Inferring the fluorine-pressure exponent of parabolic fluoride growth

An FeF₂ film grows on mild steel in F₂ at 250 °C. From readings of its thickness at several pressures we shall infer which point defect carries fluorine through the film, the coefficient of the growth law, and a bound on the fluorine pressure at the buried interface. The readings are made for the exercise, so the results describe the model film defined below and are not properties of real FeF₂.

1. The model

We use the premises of Wagner's theory in the following form. The film is planar, dense and isothermal, with thickness x, and its iron sublattice is immobile. The steel acts as iron of fixed activity, so the equilibrium Fe + F₂ ⇌ FeF₂ fixes an inner pressure p_in that is independent of the gas pressure p_out > p_in. Local equilibrium holds in the film and at both faces, which assigns an equivalent F₂ pressure p to each depth. The gas is ideal, and P = p/p° with p° = 100 kPa.

One kind of ionic defect dominates throughout the film, together with one kind of electronic carrier if the defect is charged. These species are dilute and have constant diffusion coefficients. The film is locally neutral and carries no net current. Growth is quasi-steady, meaning that the flux is independent of depth.

In Kröger–Vink notation, where ′, • and × mark negative, positive and zero effective charge, singly charged interstitials and vacancies form by the reactions

½F₂ ⇌ F_i′ + h•,
F_F× ⇌ ½F₂ + V_F• + e′.

By the law of mass action, the product of the defect and carrier concentrations is proportional to P^(1/2) in the first case and to P^(−1/2) in the second. Neutrality makes the two concentrations equal to a common value c. Hence c = c°P^(1/4) for interstitials balanced by holes and c = c°P^(−1/4) for vacancies balanced by electrons, where c° is the value at p°.

Let y be the depth below the gas surface and ψ the electrostatic potential in units of k_BT/e. The defect has charge se, with s = −1 for the interstitial and s = +1 for the vacancy, and the electronic carrier has charge −se. Their Nernst–Planck fluxes are

J_d = −D_d (dc/dy + s c dψ/dy),
J_el = −D_el (dc/dy − s c dψ/dy).

Zero current requires J_d = J_el = J. This gives s c dψ/dy = [(D_el − D_d)/(D_el + D_d)] dc/dy, and therefore

J = −D̃ dc/dy, with D̃ = 2D_d D_el/(D_d + D_el).   (1)

Since J is independent of depth, J = D̃(c_out − c_in)/x. An interstitial moving inward delivers one fluorine atom to the metal, and so does a vacancy moving outward. If Ω is the volume of FeF₂ per fluorine atom, the film grows at the rate dx/dt = Ω|J|. We define the parabolic constant k by

dx/dt = k/x, so that x² = x₀² + 2kt,   (2)

where x₀ is the thickness at t = 0. Then k = ΩD̃|c_out − c_in|. With f° = Ωc°, the number of defects per lattice fluorine at p°,

k = D̃f° [P_out^(1/4) − P_in^(1/4)]   (interstitials and holes),   (3)

k = D̃f° [P_in^(−1/4) − P_out^(−1/4)]   (vacancies and electrons).   (4)

Each mechanism has its own D̃ and f°. As a third candidate we admit an uncharged interstitial, ½F₂ ⇌ F_i×. For it c = c°P^(1/2), and Fick's law gives k = D_d f°[P_out^(1/2) − P_in^(1/2)]. All three laws have the form

k = A P_out^m + C, with C = −A P_in^m.   (5)

The exponent m is 1/4, −1/4 or 1/2, and A is negative for vacancies. The unknowns are m, A and p_in.

2. What the pressure dependence can distinguish

Put ρ = (p_out/p_in)^(1/4). The logarithmic slope ν = d ln k/d ln p_out follows from (3) and (4):

ν = ρ/[4(ρ − 1)] for charged interstitials, ν = 1/[4(ρ − 1)] for vacancies.   (6)

As ρ grows, the first tends to 1/4 and the second to zero. For an assumed illustrative ratio p_out/p_in = 10²⁰, the vacancy slope is 2.5 × 10⁻⁶. The vacancy rate is then almost independent of the outer pressure, because the concentration difference that drives the flux is set by the large concentration at the metal.

At p_out = 16p_in, however, the vacancy slope equals 1/4. A slope near 1/4 taken at one pressure therefore does not identify the defect while p_in is unknown. Differences of k remove p_in. For three pressures p, rp and r²p, let Δ₁ be the increase of k over the first step and Δ₂ the increase over the second. The constant C cancels in each difference and A cancels in their ratio:

Δ₂/Δ₁ = r^m, so m = ln(Δ₂/Δ₁)/ln r.   (7)

3. The data

Five coupons are each held at one pressure. The thickness of each is read at the equally spaced times t_a = 12000 s, t_b = 42000 s and t_c = 72000 s. The readings have independent Gaussian errors of standard deviation σ = 1 nm, rounding included. Times, pressures and temperature are taken as free of error until Section 7, and errors are propagated to first order.

Coupon   p_out (kPa)   x_a (nm)   x_b (nm)   x_c (nm)
1   0.5   39   63   82
2   2   43   76   98
3   8   50   89   114
4   32   59   104   135
5   128   68   125   162

4. From thicknesses to rate constants

The middle reading tests the time law. By (2), the combination d = x_b² − (x_a² + x_c²)/2 vanishes whatever k and x₀ are. Its error is 2x_b δx_b − x_a δx_a − x_c δx_c, so its variance is σ²(4x_b² + x_a² + x_c²). The sum of d² divided by this variance over the five coupons has expectation 5, and the data give 2.1. Growth at a constant rate would instead make x_b − (x_a + x_c)/2 vanish, with variance 3σ²/2, and the corresponding sum is 156. The data agree with parabolic growth and reject linear growth.

The first and last readings give k without knowledge of x₀. With τ = t_c − t_a,

k = (x_c² − x_a²)/(2τ), σ_k = σ (x_a² + x_c²)^(1/2)/τ,   (8)

where the second formula follows from δk = (x_c δx_c − x_a δx_a)/τ.

Coupon   k (nm²/s)   σ_k (nm²/s)
1   0.0434   0.0015
2   0.0646   0.0018
3   0.0875   0.0021
4   0.1229   0.0025
5   0.1802   0.0029

We write k_j and σ_j for the values of coupon j. Their errors are independent, since no two coupons share a reading.

5. The exponent and its error

Coupons 1, 3 and 5 have pressures in geometric progression with r = 16. Equation (7) predicts Δ₂/Δ₁ = 2 for charged interstitials, 1/2 for vacancies and 4 for uncharged interstitials. With Δ₁ = k₃ − k₁ and Δ₂ = k₅ − k₃, the data give 2.10.

The two differences share k₃, so their errors are correlated. We therefore differentiate (7) with respect to the independent quantities k₁, k₃ and k₅:

δm = [δk₁/Δ₁ − (1/Δ₁ + 1/Δ₂) δk₃ + δk₅/Δ₂]/ln r.   (9)

Adding the variances gives

σ_m² = [σ₁²/Δ₁² + σ₃²(1/Δ₁ + 1/Δ₂)² + σ₅²/Δ₂²]/(ln r)².   (10)

The result is m = 0.268 ± 0.030. It lies 0.6 standard errors from 1/4, 7.7 from 1/2 and 17.2 from −1/4. Among the three candidates, it selects singly charged interstitials balanced by holes, with no premise about the size of p_in. The middle coupon supplies 69% of the variance, so it is the one whose repetition would reduce σ_m most.

The mean logarithmic slope between the extreme pressures is a second estimator:

ν̄ = ln(k₅/k₁)/(2 ln r), σ_ν = [(σ₁/k₁)² + (σ₅/k₅)²]^(1/2)/(2 ln r).

Its value is 0.257 ± 0.007. For m > 0, equation (5) gives k₅/k₁ = (P₅^m − P_in^m)/(P₁^m − P_in^m). Subtracting the same positive number from both terms of a ratio greater than one raises the ratio, provided both stay positive. Thus ν̄ estimates an upper bound on m, which becomes m itself as p_in tends to zero. Leaving p_in free, as (7) does, makes the standard error larger by a factor of 4.3.

6. The coefficient and the inner pressure

For a fixed exponent, (5) is a straight line in u = P_out^m. We fit it to all five coupons by minimizing χ² = Σ w_j (k_j − Au_j − C)², with weights w_j = 1/σ_j². Let W = Σ w_j, let ū and k̄ be the weighted means, and put S = Σ w_j (u_j − ū)². Setting the derivatives with respect to A and C to zero gives

A = Σ w_j (u_j − ū) k_j/S, C = k̄ − Aū,   (11)

and the minimum is χ² = Σ w_j (k_j − k̄)² − A²S. With five values and two fitted parameters there are three degrees of freedom.

Mechanism   m   χ²
Charged interstitials and holes   1/4   3.77
Uncharged interstitials   1/2   68.2
Vacancies and electrons   −1/4   332

Under the first mechanism, a χ² at least as large as the one found has probability 0.29. Under the second the probability is 1 × 10⁻¹⁴, and the third fits worse still. A pressure-independent k, which is the vacancy law for p_in tending to zero, gives χ² = 2150 with four degrees of freedom. Minimizing χ² over m as well gives m = 0.266, within one standard error of the three-pressure value. From here on we set m = 1/4.

Compared with the five rate constants at 250 °C, plotted against p_out on a logarithmic axis, only the law with m = 1/4 follows the data over the whole range, although each curve has its own best A and C from (11). The curve for m = 1/2 bends upward too strongly, passing above the two end points and below the middle three. The vacancy curve bends the opposite way and falls well short of coupon 5.

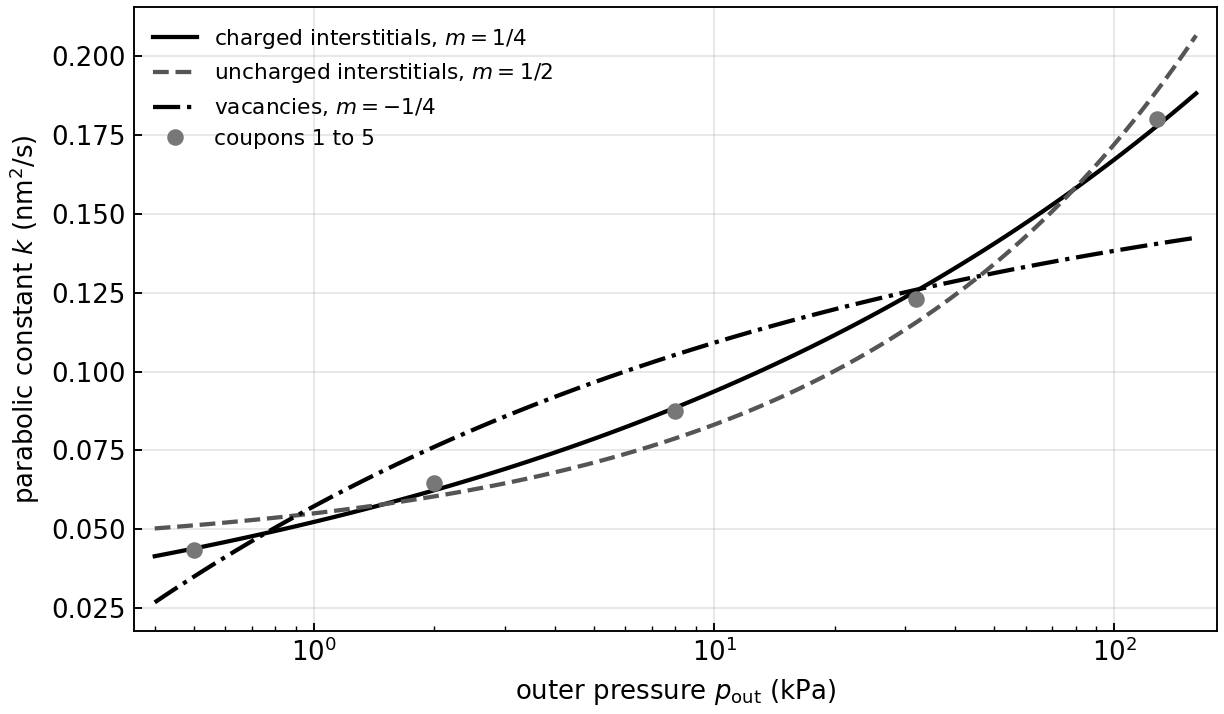

Both A and k̄ are linear in the k_j. Because w_j σ_j² = 1, their variances are 1/S and 1/W. Their covariance is Σ w_j (u_j − ū)/(SW), which is zero. The fitted rate k(u) = k̄ + A(u − ū) therefore has variance

var k(u) = 1/W + (u − ū)²/S.   (12)

At u = 0 this is the variance of C, and the covariance of A and C is −ū/S. The data give

A = 0.1679 ± 0.0036 nm²/s,
C = -0.0007 ± 0.0020 nm²/s,

with correlation coefficient -0.89.

By (3), A = D̃f°. Multiplying D̃ by any factor and dividing f° by the same factor leaves every thickness unchanged, so these data do not separate mobility from concentration. Equation (1) gives D̃ < 2D_d, and hence D_d f° > A/2 = 8.4 × 10⁻¹⁶ cm²/s. The product approaches this bound as D_el/D_d grows. The bound has the relative error of A, 2.2%.

The inner pressure is the point at which the fitted line reaches k = 0. Put q = P_in^(1/4) = −C/A = ū − k̄/A. Then δq = −δk̄/A + k̄ δA/A², and since the two errors are uncorrelated,

σ_q² = [1/W + (q − ū)²/S]/A².   (13)

We find q = 0.004 ± 0.012, which is within one standard error of zero. The data thus set no positive lower bound on p_in. Taking q + 2σ_q as the upper limit and raising it to the fourth power gives

p_in < p°(q + 2σ_q)⁴ = 0.057 Pa.

Rates inside the measured range are determined even though p_in is not. For a seasoning step at 10 kPa, the fit and (12) give k = 0.0937 ± 0.0009 nm²/s. By (2), thickening the film from 50 nm to 100 nm then takes 4.00 × 10⁴ s. This time has the relative error of k, 1.0%. It is smaller than the relative error of A because the errors of A and C partly cancel.

7. Systematic errors

If every thickness is read too large by a factor λ, every k is multiplied by λ². The inferred A is multiplied by λ², while m and q are unchanged. If every pressure is read too large by a factor λ, the ratio r and hence m are unchanged, while the inferred A is multiplied by λ^(−1/4) and the inferred p_in by λ. Neither calibration factor affects the choice of mechanism.

A common offset b in the thickness readings changes each rate constant by δk = b(x_c − x_a)/τ, according to (8). For an assumed offset b = 1 nm, equation (9) gives δm = −9.2 × 10⁻⁴, less than a tenth of σ_m in magnitude.

A temperature difference between coupons enters through the temperature dependence of k. Let k be proportional to exp(−E/k_BT) at fixed pressure, with an assumed activation energy E = 1 eV. A coupon that is warmer by δT then has δk/k = E δT/(k_BT²). If this is coupon 5, equation (9) gives

δm = k₅ E δT/(k_BT² Δ₂ ln r).   (14)

For an assumed δT = 1 K the shift is 0.030, about equal to σ_m. With this activation energy, a temperature excess of that size on the coupon at the highest pressure displaces the exponent as much as the random errors of the thickness readings do.